# Retention shift from neighbouring bitline data: one change at a time

## The question

A DRAM bitline couples through $C_c$ = 2 fF to each of its two neighbours. The neighbours develop sensing signals of magnitude $s$ = 100 mV, and the cell being read, the victim, leaks a constant current $I$ = 1 fA. Switching both neighbours from aiding to opposing polarity shortens the victim's retention time by $\Delta t$. I want the sign and size of the response of $\Delta t$ when I alter one parameter or condition.

## Premises

- I measure voltages from the bitline precharge level. The victim is written to $u_0>0$ at time zero, so a positive neighbour signal aids it and a negative one opposes it.
- All capacitances are linear. The storage capacitance is $C_s$, and the bitline has capacitance $C_b$ to fixed potentials, in addition to the two couplings.
- During the hold the cell voltage falls as $u(t)=u_0-It/C_s$.
- A read starts with all lines at precharge. The victim's line then floats and shares charge completely with the cell, and I count no leakage during the read.
- The neighbours are strong: they move to imposed voltages $v_L$ and $v_R$, each $+s$ or $-s$, whatever the victim does.
- The read is correct if the settled victim signal $v$, taken before amplification against a reference fixed at precharge, is at least a threshold $v_{\rm th}$. The retention time is the hold time at which $v=v_{\rm th}$.

For this model cell I assume $C_s$ = 10 fF, $C_b$ = 36 fF, $u_0$ = 0.5 V and $v_{\rm th}$ = 40 mV. Results that depend on these four values belong to the model.

## The result I reason from

The charge on the cell and its bitline together is conserved during the read:

$$C_s v+C_b v+C_c(v-v_L)+C_c(v-v_R)=C_s u(t).$$

With $C=C_s+C_b+2C_c$ this gives

$$v=\frac{C_s u_0-It+C_c(v_L+v_R)}{C}.\tag{1}$$

I set $v=v_{\rm th}$ and solve for the time:

$$t_{\rm ret}=\frac{Q_0+C_c(v_L+v_R)}{I},\qquad Q_0=C_s u_0-Cv_{\rm th}.\tag{2}$$

Here $Q_0$ is the charge the cell can lose when the neighbour signals sum to zero. Two aiding neighbours give $t_+$ and two opposing neighbours give $t_-$:

$$t_\pm=\frac{Q_0\pm2C_c s}{I},\qquad \Delta t=t_+-t_-=\frac{4C_c s}{I}.\tag{3}$$

I require $Q_0>2C_c s$, so that a freshly written cell reads correctly with either pattern. The factor 4 counts two neighbours, each swinging through $2s$.

The shift is therefore a charge, $4C_c s$ = 0.800 fC, divided by the current that drains it, and $\Delta t$ = 0.80 s. The two retention times lie symmetrically about $t_0=Q_0/I$ = 3.00 s. For each change I ask whether it alters the coupled charge, the draining current, or the common budget $Q_0$.

## Predictions by reasoning

**Double the coupling at fixed $s$.** The coupled charge doubles, so $\Delta t$ doubles. The added coupling also loads the line and lowers $Q_0$, so the two times move unequally. From (3),

$$\frac{\partial t_+}{\partial C_c}=\frac{2(s-v_{\rm th})}{I},\qquad \frac{\partial t_-}{\partial C_c}=-\frac{2(s+v_{\rm th})}{I}.$$

Since $s>v_{\rm th}$ here, I expect the aiding time to rise and the opposing time to fall by a larger amount.

**Halve the neighbour signal.** The coupled charge halves and $Q_0$ stays put. The two times close in on $t_0$, and $\Delta t$ halves.

**Double the leakage.** Every charge in (3) is unchanged and drains twice as fast. Both times and $\Delta t$ halve, while the relative shift $\Delta t/t_0=4C_c s/Q_0$ stays the same.

**Double the storage capacitance at fixed $s$.** By (1), the pattern moves the victim signal by $4C_c s/C$, and leakage lowers that signal at the rate $I/C$. A larger $C_s$ reduces both by the same factor, so their ratio $\Delta t$ is unchanged. Both times rise by $C_s(u_0-v_{\rm th})/I$, with $C_s$ the original value.

**Double the threshold.** This takes a further charge $Cv_{\rm th}$ from the budget of both patterns. Both times fall equally, and $\Delta t$ is unchanged as long as $t_-$ stays positive.

**Flip one neighbour instead of two.** The sum $v_L+v_R$ goes from $2s$ to zero. Retention falls from $t_+$ to $t_0$, which is half the full shift.

**Let the leakage switch during the hold.** To model a cell with variable retention time, I let the current jump from $I$ to $2I$ at time $t_0$ for both patterns. In (1) the lost charge $It$ becomes the time integral of the current. Subtracting the two threshold conditions gives

$$\int_{t_-}^{t_+}I(t)\,dt=4C_c s.\tag{4}$$

The opposing pattern fails before the jump, so $t_-$ is unchanged. Half of the coupled charge drains before the jump and the other half drains at twice the rate. Hence $t_+=t_0+C_c s/I$, and the shift is $3C_c s/I$, or 3/4 of its original value.

## The same changes by calculation

I evaluate (2) before and after the neighbours flip, using the switched current for the last row. The final column is the shift divided by its baseline value.

| Change | Before flip (s) | After flip (s) | Shift (s) | Ratio |
|---|---|---|---|---|
| Baseline | 3.40 | 2.60 | 0.80 | 1 |
| $C_c$ doubled | 3.64 | 2.04 | 1.60 | 2.00 |
| $s$ halved | 3.20 | 2.80 | 0.40 | 0.50 |
| $I$ doubled | 1.70 | 1.30 | 0.40 | 0.50 |
| $C_s$ doubled | 8.00 | 7.20 | 0.80 | 1.00 |
| $v_{\rm th}$ doubled | 1.40 | 0.60 | 0.80 | 1.00 |
| One neighbour flipped | 3.40 | 3.00 | 0.40 | 0.50 |
| Leakage doubles at $t_0$ | 3.20 | 2.60 | 0.60 | 0.75 |

Every ratio matches its prediction, and every time is positive. Doubling the coupling adds 0.24 s to the aiding time and removes 0.56 s from the opposing time. Doubling the storage capacitance leaves the shift alone but lowers the relative shift from 26.7% to 10.5%.

## Releasing the condition of fixed $s$

I now let the neighbours float and take their signals from their own cells. These cells have capacitance $C_s$, do not leak, and hold $\pm u_0$. Each neighbour has the same $C_b$ and couples on its far side through $C_c$ to a line held at precharge. Charge conservation on a neighbour gives

$$v_L=v_R=\pm s_0+\frac{C_c}{C}v,\qquad s_0=\frac{C_s u_0}{C}.$$

I insert this into (1) and set $v=v_{\rm th}$:

$$t_\pm=\frac{Q_0+2C_c^2v_{\rm th}/C\pm2C_c s_0}{I},\qquad \Delta t=\frac{4C_c s_0}{I}=\frac{4C_cC_s u_0}{IC}.\tag{5}$$

The victim's action on its neighbours is the same for both patterns, because both fail at the same $v$. It adds 6.40 ms to each baseline time and cancels in the shift. My assumed values give $s_0$ = 100 mV, equal to $s$, so the baseline shift is unchanged.

The capacitances now also act through $s_0$. Writing each factor with the original values, I predict:

- Doubling $C_s$ strengthens the neighbour signals and multiplies the shift by $2C/(C+C_s)$, which lies between 1 and 2.
- Doubling $C_c$ doubles the coupling but weakens the signals, giving $2C/(C+2C_c)$, also between 1 and 2.
- Doubling $C_b$ weakens the signals at unchanged coupling, giving $C/(C+C_b)$, between 1/2 and 1.

Evaluating (5) gives:

| Change, floating neighbours | $s_0$ (mV) | $t_+$ (s) | $t_-$ (s) | Shift (s) | Ratio |
|---|---|---|---|---|---|
| Baseline | 100 | 3.406 | 2.606 | 0.800 | 1 |
| $C_s$ doubled | 167 | 8.272 | 6.939 | 1.333 | 1.67 |
| $C_c$ doubled | 92.6 | 3.604 | 2.123 | 1.481 | 1.85 |
| $C_b$ doubled | 58.1 | 1.796 | 1.331 | 0.465 | 0.58 |

The response to storage capacitance thus depends on what I hold fixed. At fixed neighbour signal, doubling $C_s$ leaves the shift at 0.80 s. At fixed written voltage in the neighbouring cells, the same doubling raises it to 1.33 s, in proportion to $s_0$.

The two curves of $\Delta t$ against $C_s$ cross at the baseline, $C_s$ = 10 fF, where $s_0$ equals $s$ and the two conditions give the same shift. With $C_c$ = 2 fF and $I$ = 1 fA throughout, the shift (3) at fixed $s$ = 100 mV is flat, while the shift (5) for floating neighbours, at $u_0$ = 0.5 V and $C_b$ = 36 fF, rises. It rises less than in proportion to $C_s$, because $C_s$ also adds to the total capacitance $C$.

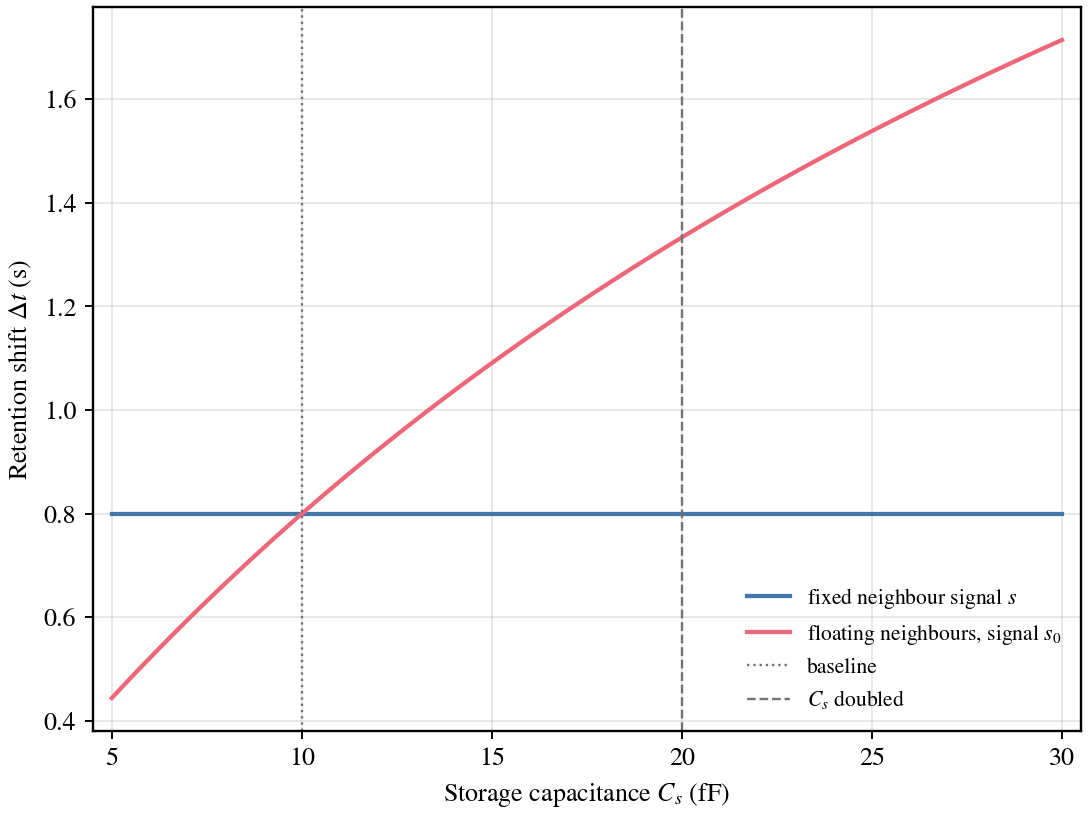

